# Estimating a phonon coupling from its temperature slope

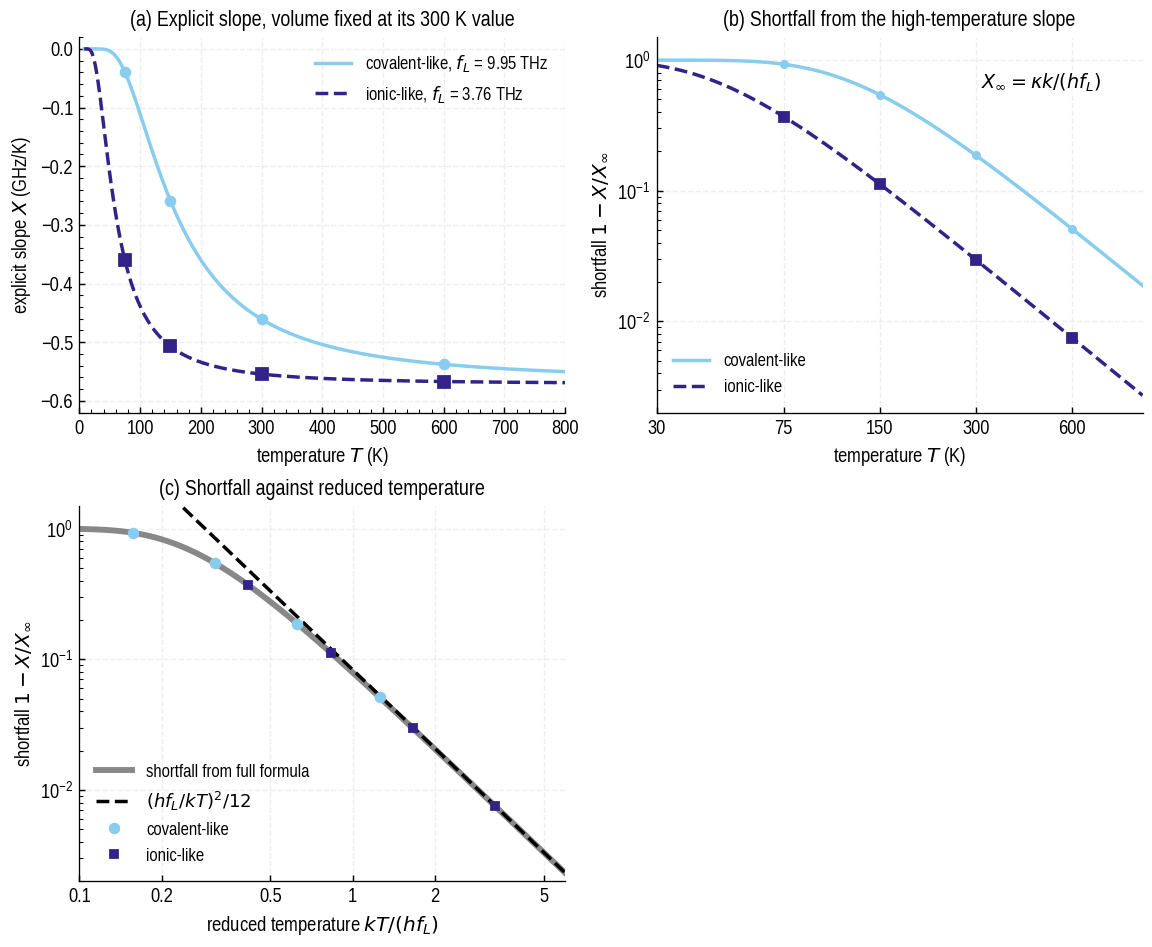

An optical phonon shifts with temperature even at fixed volume, because anharmonicity couples it to other vibrations. Here those form a bath at one frequency $f_L$, in two model crystals that represent no particular materials. The slope $X$ is the coupling $\kappa$ times the rate at which the mean bath occupation grows with temperature $T$. So $\kappa$ is the optical frequency shift when that occupation rises by one. It isn't plotted, but two readings give it.

**Readings.** Take the light-blue markers at 600 K:

- panel (a): $X=-0.540\pm0.005$ GHz/K
- panel (b): shortfall $=0.050\pm0.005$

**Coupling.** Removing the shortfall gives the high-temperature slope:

$$X_\infty=\frac{-0.540}{1-0.050}=-0.568\ \text{GHz/K}.$$

With $k/h=20.84$ GHz/K, the bath's thermal scale is $hf_L/k=9950/20.84=477$ K. Hence

$$\kappa=X_\infty\,\frac{hf_L}{k}=-0.568\times477\approx-271\ \text{GHz}.$$

The reading errors are 0.9% and 0.5%. Added directly, they give about $\pm4$ GHz. This is the model's lowest-order $\kappa$; at the coupling strength assumed, higher orders would change it noticeably.

Now compare the levels that the two curves in panel (a) approach on the right. They nearly coincide, so the couplings must differ by almost the ratio of the bath frequencies, about 2.6. A stiffer bath gains quanta more slowly, and a stronger coupling makes up for it.

**A new case.** Keep $\kappa=-271$ GHz but put the bath at 6.0 THz. What is $X$ at 300 K?

1. The thermal scale is $6000/20.84=288$ K, so $X_\infty=-271/288=-0.94$ GHz/K.
2. The reduced temperature is $300/288=1.04$. Read the shortfall there from the grey curve in panel (c).
3. Multiply $X_\infty$ by one minus that shortfall.

You should get about $-0.87$ GHz/K, nearly twice the light-blue value at 300 K in panel (a). Lowering the bath frequency helps twice: it raises the limiting slope, and it brings the crystal closer to that limit.